Inferring modal coupling from amplitude saturation

Model two flexural modes of an aluminium nitride plate by displacements x₁, x₂, normalised to a common modal mass, with angular frequencies ω₂ = 2ω₁ and a single nonlinear term gx₁²x₂ in the energy per unit mass. The sign of x₂ is chosen to make g > 0. A voltage of amplitude V drives mode 2 with force per unit mass f = κV > 0:

ẍ₁ + 2γ₁ẋ₁ + ω₁²x₁ + 2gx₁x₂ = 0,
ẍ₂ + 2γ₂ẋ₂ + ω₂²x₂ + gx₁² = f cos ω₂t.

Here γⱼ = ωⱼ/(2Qⱼ). We take quality factors Qⱼ ≫ 1 and amplitudes aⱼ with gaⱼ ≪ ω₁².

Problem

These readings are made for the exercise. Mode 1 has ω₁/2π = 500 kHz, and its amplitude in linear ring-down decays with time constant τ = 1/γ₁ = 0.64 ms. The steady amplitudes are:

Run I: V = 0.20 V, a₁ = 0, a₂ = 1.04 nm
Run II: V = 1.00 V, a₁ = 8.2 nm, a₂ = 2.47 nm
Run III: V = 1.60 V, a₁ = 12.1 nm, a₂ = 2.45 nm

Let τ and each nonzero amplitude carry independent relative standard errors ε = 2%, and treat frequencies and voltages as error-free. Find g, Q₂ and κ with their errors from runs I and II, and check against run III.

Saturation

Write x₁ = Re[A exp(iω₁t)] and x₂ = Re[−iB exp(iω₂t)] with slowly varying A and B. Keeping the resonant terms to first order gives

dA/dt = −γ₁A + gBA*/(2ω₁),
dB/dt = −γ₂B + (f − gA²/2)/(2ω₂),

where the star denotes complex conjugation. One steady state is A = 0, B = fQ₂/ω₂². A small real A grows on it at the rate gB/(2ω₁) − γ₁, so this state loses stability when a₂ reaches

aₛ = 2ω₁γ₁/g = ω₁²/(gQ₁),

at the drive fₛ = ω₂²aₛ/Q₂. For f > fₛ, a steady real A ≠ 0 requires B = aₛ by the first envelope equation, and the second gives

a₁² = 2(f − fₛ)/g.

Extra drive thus feeds mode 1 while a₂ stays fixed. Real and imaginary perturbations of this state, proportional to exp(λt), obey respectively

λ² + γ₂λ + K = 0,
λ² + (2γ₁ + γ₂)λ + 2γ₁γ₂ + K = 0,

with K = g²a₁²/(4ω₁ω₂). All coefficients are positive, so the saturated state is stable.

Inversion

Let y be a₂ in run I, at voltage V′. Run II, at V″, supplies aₛ and z = a₁. Since a₂ ∝ V below threshold, saturation begins at Vₛ = V′aₛ/y = 0.475 V. With r = V″/Vₛ = 2.11 we have z² = 8(Q₁/Q₂)aₛ²(r − 1), where Q₁ = ω₁τ/2 = 1010. Hence

g = 2ω₁/(τaₛ) = 3.97 × 10¹⁸ m⁻¹ s⁻²,
Q₂ = 4ω₁τaₛ²(r − 1)/z² = 807,
κ = ω₂²y/(Q₂V′) = 255 m s⁻² V⁻¹.

For run III these predict a₂ = aₛ and a₁ = 12.0 nm, both within ε of the readings. There ga₁/ω₁² = 0.0048, consistent with the premise of weak coupling.

The plot below shows the steady amplitudes against V for the inferred g, Q₂ and κ, together with the readings. Above Vₛ = 0.475 V, a₂ leaves the straight line it would follow without coupling and stays at aₛ = 2.47 nm, while a₁ rises from zero as √(V − Vₛ). Runs I and II fix the curves, so only run III, at 1.60 V, tests them.

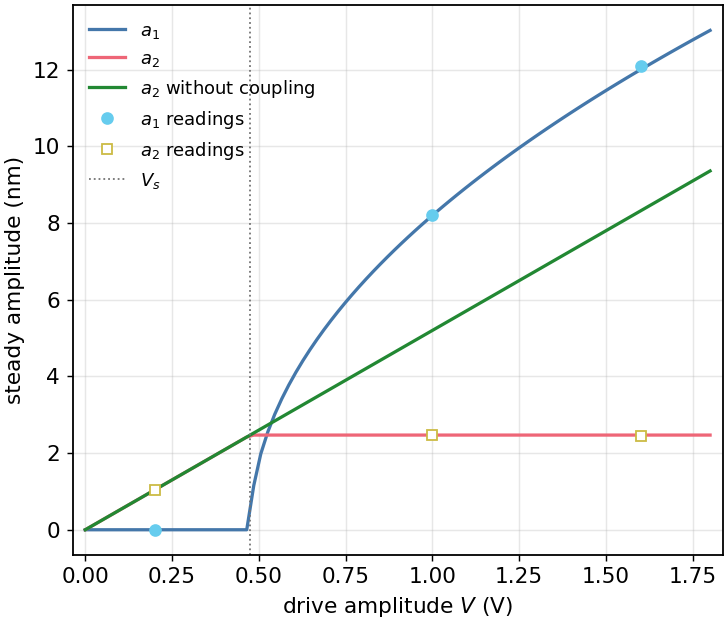

Error propagation

Let δ denote a small relative change. Because δr = δy − δaₛ, we have δ(r − 1) = n(δy − δaₛ), with n = r/(r − 1) = 1.90. To first order,

δg = −δτ − δaₛ,
δQ₂ = δτ + (2 − n)δaₛ + nδy − 2δz,
δκ = δy − δQ₂.

Adding the independent contributions of τ, aₛ, y and z in quadrature gives the relative standard errors

g: ε√2 = 2.8%,
Q₂: ε√[5 + (2 − n)² + n²] = 5.9%,
κ: ε√[5 + (2 − n)² + (n − 1)²] = 4.8%.

As run II approaches threshold, n diverges and the errors of Q₂ and κ grow, while that of g is unchanged. A common calibration error, δaₛ = δy = δz, cancels in Q₂, passes fully into κ and enters g with the opposite sign.